# How fast must the pump be? Inferring a hysteresis bound for Ti/N₂ sputtering

## 1. The data

A titanium target of diameter 100 mm is sputtered by argon ions at a fixed ion current $I$ of 1.00 A. The chamber also receives nitrogen, of molecular mass $m$ = 28 amu and temperature $T$ = 300 K, which the pump removes with a speed $S$ of 0.10 m³/s.

In each of four runs the nitrogen partial pressure $p$ is held at a set value until the state is steady. Three runs record the rate $R$ at which Ti atoms leave the target, free or bound in TiN. The last records the nitrogen inflow $Q$. The readings were made up for this exercise and rounded as data are.

| Run | Pressure (Pa) | Quantity | Reading |
|---|---|---|---|
| 0 | 0 | $R_0$ | 2.50 × 10¹⁸ atoms/s |
| 1 | 0.0040 | $R_1$ | 1.46 × 10¹⁸ atoms/s |
| 2 | 0.040 | $R_2$ | 6.68 × 10¹⁷ atoms/s |
| 3 | 0.0010 | $Q_3$ | 6.87 × 10¹⁷ molecules/s |

Each reading has a relative standard uncertainty of 1 %, and each of the pressures $p_1,p_2,p_3$ one of 2 %. These seven errors are independent. The other quantities are treated as free of error.

Your task is to infer the sputter yields, the sticking coefficient and the collector area, and to find a pumping speed that excludes hysteresis for any collector area. Answer each prompt before reading on.

## 2. The model

We use the Berg model for a 1:1 compound, with these premises:

- The target, of area $A_t$, receives $\Phi=I/e$ ions per second, spread uniformly; $e$ is the elementary charge. A fraction $\theta_t$ of its surface is TiN and the rest is metal.
- An ion ejects $Y_m$ Ti atoms from metal or $Y_c$ TiN units from compound. Both yields are positive constants.
- All sputtered material lands uniformly on a collector of area $A_c$, whose compound fraction is $\theta_c$.
- N₂ sticks with probability $\alpha$ on the metallic parts of both surfaces and does not stick on compound. Each captured molecule makes two TiN units.
- Nitrogen is a uniform ideal gas in thermal equilibrium, and $S$ is independent of pressure.

With Boltzmann's constant $k$, kinetic theory gives the molecular flux onto a surface and the mean thermal speed:

$$F=\frac{pv}{4kT},\qquad v=\sqrt{\frac{8kT}{\pi m}}.$$

On the target, compound forms as fast as it is sputtered away:

$$2\alpha F A_t(1-\theta_t)=\Phi Y_c\theta_t. \tag{1}$$

On the collector, metal turns into compound by reaction or by being covered with TiN, while compound turns into metal by being covered with Ti:

$$\left(2\alpha F A_c+\Phi Y_c\theta_t\right)(1-\theta_c)=\Phi Y_m(1-\theta_t)\,\theta_c. \tag{2}$$

> **Predict.** Does the removal rate $R$ depend on the collector area?

At a given pressure it does not, because (1) contains no collector quantity. Define

$$x=\frac{p}{p_h},\qquad p_h=\frac{2kT\,\Phi Y_c}{\alpha vA_t},\qquad r=\frac{Y_m}{Y_c},\qquad a=\frac{A_c}{A_t}.$$

Equation (1) becomes $x(1-\theta_t)=\theta_t$, so $\theta_t=x/(1+x)$, and $p_h$ is the pressure at which half the target is covered. The removal rate is

$$R=\Phi\left[Y_m(1-\theta_t)+Y_c\theta_t\right]=\Phi Y_c\,h(x),\qquad h=\frac{r+x}{1+x}. \tag{3}$$

Dividing (2) by $\Phi Y_c$ and solving gives

$$\theta_c=\frac{W}{r+W},\qquad W=x+ax(1+x). \tag{4}$$

## 3. The sufficient pumping speed

The two surfaces together consume $G=\alpha F\left[(1-\theta_t)A_t+(1-\theta_c)A_c\right]$ molecules per second.

> **Predict.** Can you write $G$ in terms of $R$ and $\theta_c$ alone?

Add (1) and (2) and collect the terms in $\theta_c$. The result is $2G=\theta_cR$: the nitrogen consumed is that needed to convert a fraction $\theta_c$ of the sputtered titanium. The pump takes a further $Sp/kT$ molecules per second, so the steady inflow is

$$Q=\frac{\theta_cR}{2}+\frac{Sp}{kT}=\frac{\Phi Y_c}{2}\left[g(x)+\frac{S}{S_0}\,x\right], \tag{5}$$

with $g=\theta_ch$ and $S_0=\alpha vA_t/4$.

By hysteresis we mean that one inflow admits more than one steady pressure. If $Q$ rises strictly with $x$, this cannot happen. For $S>0$, $Q$ starts at zero and grows without limit, so any interval of negative slope gives some inflows at least three steady pressures.

> **Predict.** Which factor of $g=\theta_ch$ can make the slope negative, and by how much at most?

With a prime for $d/dx$,

$$g'=\theta_c'\,h-\theta_c\,\frac{r-1}{(1+x)^2},\qquad \theta_c'=\frac{r\left[1+a(1+2x)\right]}{(r+W)^2}>0. \tag{6}$$

The first term is positive. If $Y_c\ge Y_m$, then $r\le1$ and the second contribution is not negative, so **no hysteresis occurs at any pumping speed**.

If $r>1$, the falling removal rate contributes a negative slope. Since $\theta_c<1$ and $(1+x)^2\ge1$, we have $g'>-(r-1)$ for every $x\ge0$ and every $a$. The slope of (5) is therefore positive when $S/S_0\ge r-1$. Under the premises of section 2, **hysteresis is excluded for any collector area if**

$$S\ge S^*=\alpha\,\frac v4\,A_t\left(\frac{Y_m}{Y_c}-1\right). \tag{7}$$

> **Predict.** Could a smaller speed serve for every collector area?

It could not. Take $x=a^{-1/4}$ and let $a\to\infty$. Then $x\to0$ while $W$ grows as $a^{3/4}$, so $\theta_c\to1$ and $\theta_c'$ falls as $a^{-1/2}$. Equation (6) gives $g'\to-(r-1)$. Any speed with $0<S<S^*$ thus produces hysteresis with a sufficiently large collector.

## 4. From readings to parameters

At zero pressure (3) gives $R_0=\Phi Y_m$. At high pressure $R$ tends to $R_\infty=\Phi Y_c$. With $D=R_0-R_\infty$, the drop from the initial rate is

$$\Delta=R_0-R=\frac{Dp}{p+p_h}.$$

> **Predict.** What combination of the data lies on a straight line against $p$?

It is $u=p/\Delta=(p_h+p)/D$. Runs 1 and 2 supply two points $u_i=p_i/\Delta_i$, where $\Delta_i=R_0-R_i$. Slope and intercept give

$$D=\frac{p_2-p_1}{u_2-u_1},\qquad p_h=Du_1-p_1. \tag{8}$$

The solution is admissible when $p_h>0$, $R_\infty=R_0-D>0$ and the resulting sticking probability obeys $\alpha\le1$; these data satisfy all three conditions. The definitions then yield

$$Y_m=\frac{R_0}{\Phi},\qquad Y_c=\frac{R_\infty}{\Phi},\qquad \alpha=\frac{2kTR_\infty}{vA_tp_h}.$$

Here $v$ is 476 m/s, $A_t$ is 78.5 cm² and $\Phi$ is 6.24 × 10¹⁸ s⁻¹. The data give $p_h$ = 0.00370 Pa, $Y_m$ = 0.401, $Y_c$ = 0.0799 and $\alpha$ = 0.299. These values belong to the model and the made-up readings.

> **Predict.** Do you need the ion current or the target area to find $S^*$?

You need neither. Substituting $\alpha$ and $r-1=D/R_\infty$ into (7) gives $S^*=kTD/(2p_h)$, which is $kT/2$ times the initial slope of $\Delta(p)$. Since $1/\Delta_1-1/\Delta_2=(p_h/D)(1/p_1-1/p_2)$,

$$S^*=\frac{kT}{2}\left(\frac1{p_1}-\frac1{p_2}\right)\frac{(R_0-R_1)(R_0-R_2)}{R_1-R_2}. \tag{9}$$

The result is $S^*$ = 1.12 m³/s.

Run 3 fixes the collector. At $x_3=p_3/p_h$ the removal rate is $R_3=R_\infty+D/(1+x_3)$ and the consumption is $G_3=Q_3-Sp_3/kT$. Equations (5) and (4) give, in turn,

$$\theta_3=\frac{2G_3}{R_3},\qquad W_3=\frac{r\theta_3}{1-\theta_3},\qquad a=\frac{W_3-x_3}{x_3(1+x_3)}. \tag{10}$$

The collector coverage in this run is $\theta_3$ = 0.639. Hence $a$ = 25.1 and $A_c$ = 0.197 m².

## 5. How the errors carry through

Write $\delta y=dy/y$ for a small relative change. To first order each result obeys $\delta y=\sum_jc_j\,\delta z_j$, where the $z_j$ are the seven data. For independent errors of relative size $\sigma_j$, its relative standard uncertainty is

$$\sigma_y=\Big(\sum_jc_j^2\sigma_j^2\Big)^{1/2}. \tag{11}$$

> **Predict.** Which reading has the most leverage on $S^*$?

Take the logarithm of (9) and differentiate:

$$\begin{aligned}\delta S^*={}&\left(\frac{R_0}{\Delta_1}+\frac{R_0}{\Delta_2}\right)\delta R_0-\left(\frac{R_1}{\Delta_1}+\frac{R_1}{R_1-R_2}\right)\delta R_1\\&+\left(\frac{R_2}{R_1-R_2}-\frac{R_2}{\Delta_2}\right)\delta R_2-\frac{p_2\,\delta p_1-p_1\,\delta p_2}{p_2-p_1}.\end{aligned}$$

For these data $R_0$, which enters both drops, has the largest coefficient. The three rate coefficients sum to 1, so a calibration error common to the rates passes through unamplified. Independent errors are amplified by the differences, and without limit as $p_1\to0$, where $\Delta_1$ vanishes.

For the target parameters, (8) gives

$$\delta u_i=\delta p_i-\frac{R_0\,\delta R_0-R_i\,\delta R_i}{\Delta_i},\qquad \delta D=\frac{p_2\,\delta p_2-p_1\,\delta p_1}{p_2-p_1}-\frac{u_2\,\delta u_2-u_1\,\delta u_1}{u_2-u_1}.$$

From these follow

$$\delta Y_m=\delta R_0,\qquad \delta Y_c=\frac{R_0\,\delta R_0-D\,\delta D}{R_\infty},\qquad \delta r=\delta Y_m-\delta Y_c,$$

$$\delta p_h=\delta D-\delta S^*,\qquad \delta\alpha=\delta Y_c-\delta p_h.$$

For the collector, put $\delta x_3=\delta p_3-\delta p_h$ and differentiate (10):

$$\delta\theta_3=\frac{Q_3\,\delta Q_3-(Sp_3/kT)\,\delta p_3}{G_3}-\frac1{R_3}\left[R_\infty\,\delta Y_c+\frac{D\,\delta D}{1+x_3}-\frac{Dx_3\,\delta x_3}{(1+x_3)^2}\right],$$

$$\delta W_3=\delta r+\frac{\delta\theta_3}{1-\theta_3},\qquad \delta A_c=\delta a=\frac{W_3\,\delta W_3-x_3\,\delta x_3}{W_3-x_3}-\frac{1+2x_3}{1+x_3}\,\delta x_3.$$

The factor $1/(1-\theta_3)$ diverges as the collector saturates, so the inflow must be read at a pressure where part of the collector is still metallic.

The table lists the coefficients $c_j$ and the uncertainties from (11). That of $Y_m$ is the 1 % of $R_0$.

| Datum | $S^*$ | $Y_c$ | $\alpha$ | $A_c$ |
|---|---|---|---|---|
| $R_0$ | 3.77 | 0.43 | 3.05 | -4.24 |
| $R_1$ | -3.25 | -1.20 | -4.75 | 4.19 |
| $R_2$ | 0.48 | 1.78 | 2.70 | -2.81 |
| $p_1$ | -1.11 | -0.41 | -1.63 | 1.43 |
| $p_2$ | 0.11 | 0.41 | 0.63 | -0.65 |
| $p_3$ | 0 | 0 | 0 | -0.89 |
| $Q_3$ | 0 | 0 | 0 | 2.96 |
| $\sigma_y$ (%) | 5.5 | 2.5 | 7.2 | 8.1 |

> **Predict.** Since $S^*\propto\alpha(r-1)$, may you add the uncertainties of these two factors in quadrature?

You may not, because they come from the same readings. With $\delta(r-1)=\delta D-\delta Y_c$, the factor $r-1$ is uncertain by 3.1 %. Quadrature would give 7.8 %, more than the 5.5 % found above. The errors of the two factors are negatively correlated and partly cancel in the product.

## 6. The verdict on the installed pump

> **Predict.** The installed speed lies below $S^*$. Does that prove hysteresis?

It does not, since (7) is a sufficient condition. For a given collector the threshold is $S_c=S_0s_c$, where $s_c$ is the maximum of $-g'$. Inserting (4) into (6) gives

$$-g'=B-\frac1{(1+x)^2},\qquad B=\frac{ar\,(ax^2-r)}{(r+W)^2}.$$

Numerical maximisation with the inferred $r$ and $a$ gives $s_c$ = 0.551 at $x$ = 1.05. At this maximum the derivative with respect to $x$ vanishes, so a shift of its position has no first-order effect. Hence $\delta S_c=\delta\alpha+(B/s_c)\,\delta B$, with $B$ and its change evaluated at that fixed $x$:

$$\delta B=\left[1+\frac{ax^2}{ax^2-r}-\frac{2ax(1+x)}{r+W}\right]\delta a+\left[1-\frac{r}{ax^2-r}-\frac{2r}{r+W}\right]\delta r.$$

The threshold is $S_c$ = 0.154 ± 0.004 m³/s. The installed 0.10 m³/s lies more than five standard uncertainties below it, so the model chamber has hysteresis.

The ratio $S_c/S^*$ is 0.14 for the inferred collector. It rises to 0.65 for a collector $10^2$ times larger and to 0.91 for one $10^4$ times larger, on its way to the limit 1 derived in section 3. A speed of at least $S_c$ removes the hysteresis for this collector. A speed of at least $S^*$ = 1.12 ± 0.06 m³/s, obtained from the three removal rates without run 3, removes it for a collector of any area.

Compared with the bound $S^*$, which is the same for every collector, the threshold $S_c$ is small for a small collector and approaches the bound from below as the area ratio $a$ grows. The plot holds $r$ = 5.01 and $S_0$ = 0.279 m³/s at their inferred values. Speeds below the curve give hysteresis, as the installed speed does at the inferred $a$ = 25.1.

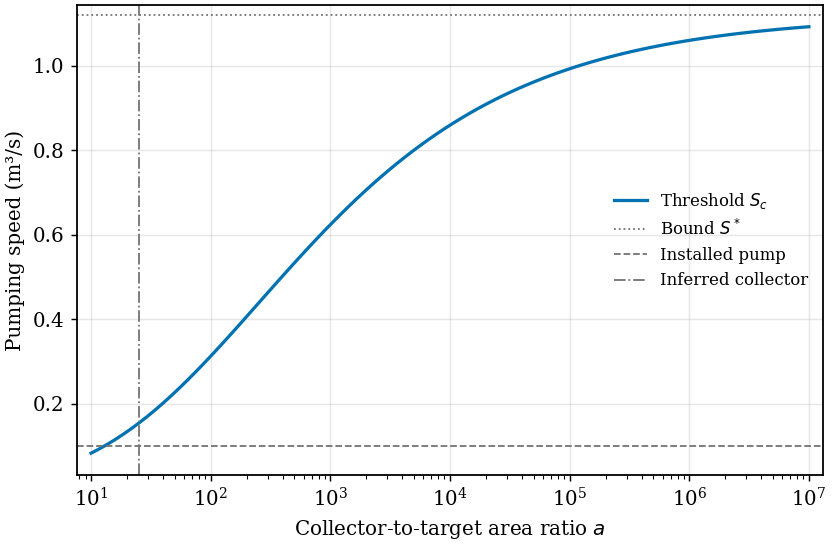

